# Slater and Gáspár–Kohn–Sham exchange potentials

## 1. Conventions and statement

Hartree atomic units are used in the derivation: energies are in units of $E_h$ and lengths in units of $a_0$. The electrons are unpolarised in spin, so each occupied spatial orbital $\varphi_i$ holds two electrons. The electron number density is

$$n(\mathbf r)=2\sum_i^{\rm occ}|\varphi_i(\mathbf r)|^2 .$$

Local exchange potentials are written with a dimensionless parameter $\alpha$:

$$v_x^{(\alpha)}(\mathbf r)=-\frac32\,\alpha\left(\frac{3n(\mathbf r)}{\pi}\right)^{1/3}. \tag{1}$$

Two constructions of such a potential are compared.

- The *Slater potential* is the average of the Hartree–Fock exchange self-energy over the occupied states of a uniform electron gas, evaluated at the local density. It has $\alpha=1$.
- The *Gáspár–Kohn–Sham potential* is the functional derivative of the Dirac exchange energy, which is the exchange energy of the same gas in the local density approximation. It has $\alpha=2/3$.

The second potential also equals the self-energy at the Fermi surface of the uniform gas. These statements are derived below.

## 2. Exchange in terms of orbitals

For a single determinant of doubly occupied orthonormal orbitals, define the density matrix of one spin,

$$\rho(\mathbf r,\mathbf r')=\sum_i^{\rm occ}\varphi_i(\mathbf r)\varphi_i^*(\mathbf r'),\qquad \rho(\mathbf r,\mathbf r)=\frac{n(\mathbf r)}2 .$$

Exchange acts between electrons of equal spin. The factor $1/2$ for counting pairs cancels the factor 2 for the two spins, and the exchange energy is

$$E_x=-\iint\frac{|\rho(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' . \tag{2}$$

Each orbital enters both density matrices in the product $|\rho|^2=\rho(\mathbf r,\mathbf r')\rho(\mathbf r',\mathbf r)$. Variation with respect to $\varphi_i^*$ therefore gives two equal terms,

$$\frac{\delta E_x}{\delta\varphi_i^*(\mathbf r)}=2(\hat\Sigma_x\varphi_i)(\mathbf r),\qquad
(\hat\Sigma_x\varphi)(\mathbf r)=-\int\frac{\rho(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\varphi(\mathbf r')\,d^3r'. \tag{3}$$

The prefactor 2 in the derivative is the occupation of the orbital. It appears in the same way in the derivative of the kinetic energy, so $\hat\Sigma_x$ is the exchange operator in the one-electron equation.

The operator is nonlocal. A local potential follows from it by averaging over the occupied orbitals, each weighted by its share of the density at $\mathbf r$:

$$v_S(\mathbf r)=\frac{\sum_i\varphi_i^*(\mathbf r)(\hat\Sigma_x\varphi_i)(\mathbf r)}{\sum_i|\varphi_i(\mathbf r)|^2}. \tag{4}$$

Multiplying (4) by $n$, integrating, and using (2) and (3) gives

$$\int n(\mathbf r)v_S(\mathbf r)\,d^3r=2\sum_i\langle\varphi_i|\hat\Sigma_x|\varphi_i\rangle=2E_x. \tag{5}$$

## 3. Self-energy of the uniform gas

Consider a gas of uniform density $n$ in a volume $\Omega$ with periodic boundary conditions and a neutralising uniform background. The temperature is zero, and $\Omega\to\infty$ at fixed $n$. The occupied orbitals are the plane waves $\varphi_{\mathbf k}=\Omega^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ with $k<k_F$. Counting them gives

$$n=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}=\frac{k_F^3}{3\pi^2},
\qquad\text{hence}\qquad \left(\frac{3n}{\pi}\right)^{1/3}=\frac{k_F}{\pi}. \tag{6}$$

The density matrix depends only on $\mathbf r-\mathbf r'$, so the exchange operator is a convolution and each plane wave is its eigenfunction. To find the eigenvalue, first replace the Coulomb interaction $1/u$ by $e^{-\mu u}/u$ with $\mu>0$. Its Fourier transform is

$$\int\frac{e^{-\mu u}}u e^{-i\mathbf p\cdot\mathbf u}d^3u=\frac{4\pi}{p}\int_0^\infty e^{-\mu u}\sin(pu)\,du=\frac{4\pi}{p^2+\mu^2}.$$

As $\mu$ decreases to zero this function increases towards $4\pi/p^2$, which is integrable in three dimensions over any bounded region. By monotone convergence the limit may be taken inside the integral over the Fermi sphere, and

$$\Sigma_x(k)=-\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\frac{4\pi}{|\mathbf k-\mathbf q|^2}. \tag{7}$$

Let $t$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The angular integral is

$$\int_{-1}^{1}\frac{dt}{k^2+q^2-2kqt}=\frac1{kq}\ln\left|\frac{k+q}{k-q}\right| .$$

The azimuthal integral contributes $2\pi$, and the prefactors combine to $4\pi\cdot2\pi/(2\pi)^3=1/\pi$. With $x=k/k_F$ and $y=q/k_F$,

$$\Sigma_x(k)=-\frac{k_F}{\pi x}\int_0^1 y\ln\left|\frac{y+x}{y-x}\right|dy. \tag{8}$$

An antiderivative of the integrand is

$$\frac{y^2-x^2}{2}\ln\left|\frac{y+x}{y-x}\right|+xy .$$

Indeed, differentiating the logarithm produces $-2x/(y^2-x^2)$, whose product with $(y^2-x^2)/2$ is $-x$. This cancels the derivative of $xy$. The antiderivative is continuous at $y=x$, because the factor $y^2-x^2$ suppresses the logarithm. It vanishes at $y=0$. Its value at $y=1$ therefore gives the integral, and

$$\Sigma_x(k)=-\frac{2k_F}{\pi}F(x),\qquad
F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|. \tag{9}$$

For $0<x<1$ the logarithm has the series $2\sum_{m\ge0}x^{2m+1}/(2m+1)$. Inserting it in (9) and collecting equal powers gives

$$F(x)=1-\sum_{m=1}^\infty\frac{x^{2m}}{4m^2-1}. \tag{10}$$

Every term subtracted in (10) grows with $x$. Hence $F$ falls from $F(0)=1$ at the centre of the Fermi sphere to $F(1)=1/2$ at its surface, both values being understood as limits of (9). The self-energy is correspondingly deepest at $k=0$ and rises towards the Fermi surface.

## 4. The average over the Fermi sphere

All plane waves have the same $|\varphi_{\mathbf k}|^2$, so the weighted average (4) becomes the plain average over the volume of the Fermi sphere. The number of states between $x$ and $x+dx$ is proportional to $x^2dx$, and the normalised average is

$$\langle F\rangle=3\int_0^1x^2F(x)\,dx
=3\left[\frac16+\frac14\int_0^1x(1-x^2)\ln\frac{1+x}{1-x}\,dx\right]. \tag{11}$$

Integrate the second term by parts. An antiderivative of $x(1-x^2)$ is $-(1-x^2)^2/4$, and the derivative of the logarithm is $2/(1-x^2)$. The boundary term vanishes at $x=0$ because the logarithm does, and at $x=1$ because $(1-x^2)^2$ suppresses the logarithm. What remains is

$$\int_0^1x(1-x^2)\ln\frac{1+x}{1-x}\,dx=\frac12\int_0^1(1-x^2)\,dx=\frac13 .$$

Thus

$$\langle F\rangle=3\left(\frac16+\frac1{12}\right)=\frac34 ,$$

and (9) and (6) give

$$v_S=-\frac{2k_F}{\pi}\cdot\frac34=-\frac32\frac{k_F}{\pi}=-\frac32\left(\frac{3n}{\pi}\right)^{1/3}. \tag{12}$$

Comparison with (1) yields $\alpha=1$. For a nonuniform density, the Slater prescription used here replaces $n$ in (12) by $n(\mathbf r)$.

## 5. The same average in real space

Equation (12) can be obtained without the self-energy of individual plane waves. Inserting (3) in (4) gives

$$v_S(\mathbf r)=-\frac{2}{n(\mathbf r)}\int\frac{|\rho(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r'. \tag{13}$$

For the uniform gas, put $u=|\mathbf r-\mathbf r'|$ and $z=k_Fu$. Integrating the plane waves over the Fermi sphere gives

$$\rho=\frac1{2\pi^2u}\int_0^{k_F}q\sin(qu)\,dq=\frac{3n}{2}\frac{j_1(z)}{z},\qquad j_1(z)=\frac{\sin z-z\cos z}{z^2}.$$

Substitution in (13), with $d^3r'=4\pi u^2du$, leads to

$$v_S=-\frac{18\pi n}{k_F^2}\int_0^\infty\frac{j_1(z)^2}{z}\,dz. \tag{14}$$

Let $j_0(z)=\sin z/z$. The relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/z$ imply

$$\frac{d}{dz}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}{z}.$$

Since $j_0^2+j_1^2$ equals 1 at $z=0$ and tends to 0 at infinity, the integral in (14) is $1/4$. Using $n=k_F^3/(3\pi^2)$ then gives $v_S=-3k_F/(2\pi)$, in agreement with (12).

## 6. The Dirac energy and its derivative

By (5), the exchange energy per electron in the uniform gas is half of $v_S$:

$$\varepsilon_x(n)=\frac{v_S}{2}=-\frac34\left(\frac{3n}{\pi}\right)^{1/3}. \tag{15}$$

The half prevents each pair of electrons from being counted twice. The local density approximation assigns the energy density $n\varepsilon_x(n)$ to each point of a nonuniform system, which defines the Dirac functional

$$E_D[n]=\int n\,\varepsilon_x(n)\,d^3r=-\frac34\left(\frac3\pi\right)^{1/3}\int n(\mathbf r)^{4/3}\,d^3r. \tag{16}$$

The potential that belongs to this functional follows from the Kohn–Sham variational problem. Let the total energy be

$$E=T_s+\int v_{\rm ext}n\,d^3r+E_H[n]+E_D[n]+E_c[n],$$

where $T_s$ is the kinetic energy of the orbitals, $v_{\rm ext}$ the external potential, $E_H$ the Hartree energy and $E_c$ a differentiable correlation functional. A variation of $\varphi_i^*$ changes the density by $\delta n=2\varphi_i\,\delta\varphi_i^*$. By the chain rule,

$$\frac{\delta E_D}{\delta\varphi_i^*(\mathbf r)}=2\,\frac{\delta E_D}{\delta n(\mathbf r)}\,\varphi_i(\mathbf r).$$

The other density functionals contribute in the same way, and the kinetic term contributes $2(-\tfrac12\nabla^2)\varphi_i$. Orthonormality is imposed with a Hermitian matrix of Lagrange multipliers. A unitary rotation of the occupied orbitals diagonalises this matrix and leaves $n$ and $T_s$ unchanged. Division by 2 gives the Kohn–Sham equations

$$\left[-\frac12\nabla^2+v_{\rm ext}+v_H+v_x+v_c\right]\varphi_i=\epsilon_i\varphi_i,\qquad v_x=\frac{\delta E_D}{\delta n}, \tag{17}$$

with $v_H=\delta E_H/\delta n$ and $v_c=\delta E_c/\delta n$. The variational problem thus calls for a derivative of the exchange energy, in place of an average of the self-energy.

To evaluate the derivative, replace $n$ by $n+\eta f$ in (16) and differentiate at $\eta=0$:

$$\left.\frac{dE_D[n+\eta f]}{d\eta}\right|_{\eta=0}
=-\frac34\cdot\frac43\left(\frac3\pi\right)^{1/3}\int n^{1/3}f\,d^3r .$$

The function $f$ may change the number of electrons, which fixes the additive constant of the potential. The factor multiplying $f$ is

$$v_x(\mathbf r)=-\left(\frac{3n(\mathbf r)}{\pi}\right)^{1/3}. \tag{18}$$

Comparison with (1) yields $\alpha=2/3$.

## 7. Why the derivative gives the Fermi-surface value

Setting $x=1$ in (9) gives $\Sigma_x(k_F)=-k_F/\pi$, which coincides with (18) for the uniform gas. This equality follows from the symmetry of the pair interaction.

By (5) and (7), the exchange energy per volume is

$$e_x=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\Sigma_x(k)
=-\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\frac{4\pi}{|\mathbf k-\mathbf q|^2}. \tag{19}$$

When $k_F$ grows by $dk_F$, a thin shell is added to the domain of $\mathbf k$ and an equal shell to that of $\mathbf q$. The integrand is symmetric in $\mathbf k$ and $\mathbf q$, so the two first-order changes are equal. Each is the volume of the shell, divided by $(2\pi)^3$, times the self-energy at the surface:

$$\frac{de_x}{dk_F}=2\cdot\frac{4\pi k_F^2}{(2\pi)^3}\Sigma_x(k_F)=\frac{k_F^2}{\pi^2}\Sigma_x(k_F).$$

From (6), $dn/dk_F=k_F^2/\pi^2$. Division gives

$$\frac{de_x}{dn}=\Sigma_x(k_F). \tag{20}$$

An added electron enters at the Fermi surface. Its exchange with the electrons already present accounts for the whole first-order change of $e_x$. The value at the surface therefore replaces the average over the sphere.

The replacement of the sphere average by the surface value can be read off the self-energy (9) of the uniform gas, plotted against $k/k_F$ in units of $k_F/\pi$, in which the curve is the same for every density. The self-energy rises from $-2$ at the centre of the Fermi sphere, crosses the Slater potential at $-3/2$ inside the sphere, and reaches the Gáspár–Kohn–Sham potential at $-1$ exactly at the Fermi surface.

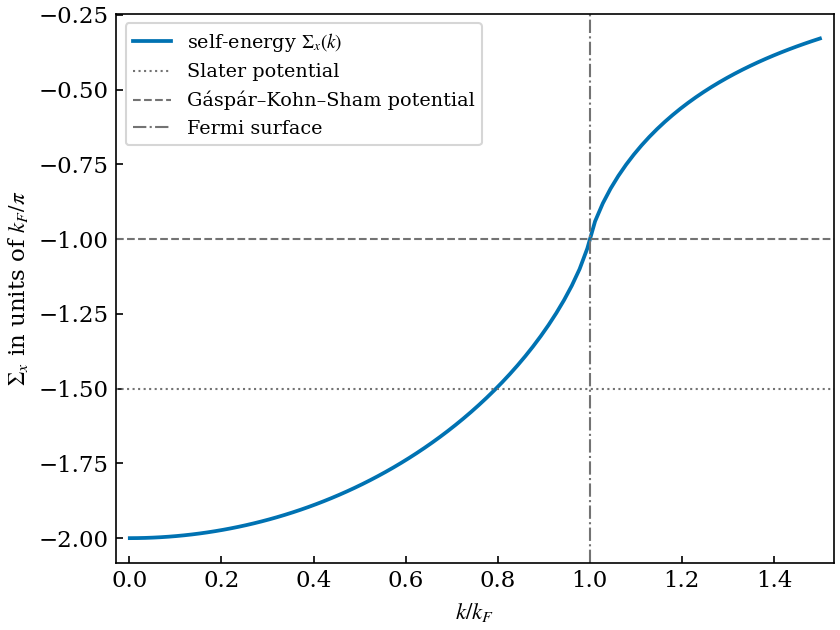

## 8. Relation between the two potentials

In terms of the energy per electron, the two results read

$$v_S=2\varepsilon_x,\qquad v_x=\frac{d(n\varepsilon_x)}{dn}=\frac43\varepsilon_x,\qquad \frac{v_S}{v_x}=\frac32. \tag{21}$$

The factor 2 comes from the two density matrices in (2). The factor $4/3$ is the power of the density in (16). The difference of the potentials is

$$v_S(\mathbf r)-v_x(\mathbf r)=-\frac12\left(\frac{3n(\mathbf r)}{\pi}\right)^{1/3}. \tag{22}$$

At uniform density this difference is a constant. It shifts all eigenvalues equally and leaves the orbitals unchanged. Where the density varies, the difference varies too, and it is more negative where the density is higher.

For any constant $\alpha$, the potential (1) is the functional derivative of

$$E^{(\alpha)}[n]=-\frac98\,\alpha\left(\frac3\pi\right)^{1/3}\int n^{4/3}\,d^3r=\frac{3\alpha}{2}E_D[n]. \tag{23}$$

The choice $\alpha=2/3$ reproduces $E_D$. Using $\alpha=1$ in the Kohn–Sham equations amounts to minimising a total energy whose exchange part is $3/2$ times the Dirac energy.

## 9. Numerical illustration: a model of the mean valence density of silicon

The valence electrons are modelled as an unpolarised uniform gas. Its density is that of a diamond-type cubic cell with eight atoms, an assumed 4 valence electrons per atom and an assumed cell edge $a$ of 5.4 Å. The cell then holds 32 valence electrons, and their mean density is

$n=$ 0.203 Å⁻³.

Equation (6) gives the Fermi wave number

$k_F=$ 1.82 Å⁻¹.

In ordinary units the energies follow by writing $E_h a_0k_F$ for $k_F$ in the formulas above. The results are as follows.

| Quantity | Expression | Value in eV |
|---|---|---|
| Self-energy at $k=0$ | $-2E_ha_0k_F/\pi$ | −16.7 |
| Slater potential, $\alpha=1$ | $-3E_ha_0k_F/(2\pi)$ | −12.5 |
| Gáspár–Kohn–Sham potential, $\alpha=2/3$ | $-E_ha_0k_F/\pi$ | −8.34 |
| Slater minus Gáspár–Kohn–Sham | $-E_ha_0k_F/(2\pi)$ | −4.17 |

The third value is also the self-energy at the Fermi surface. At this model density, averaging over the Fermi sphere instead of differentiating the Dirac energy lowers the exchange potential by 4.17 eV.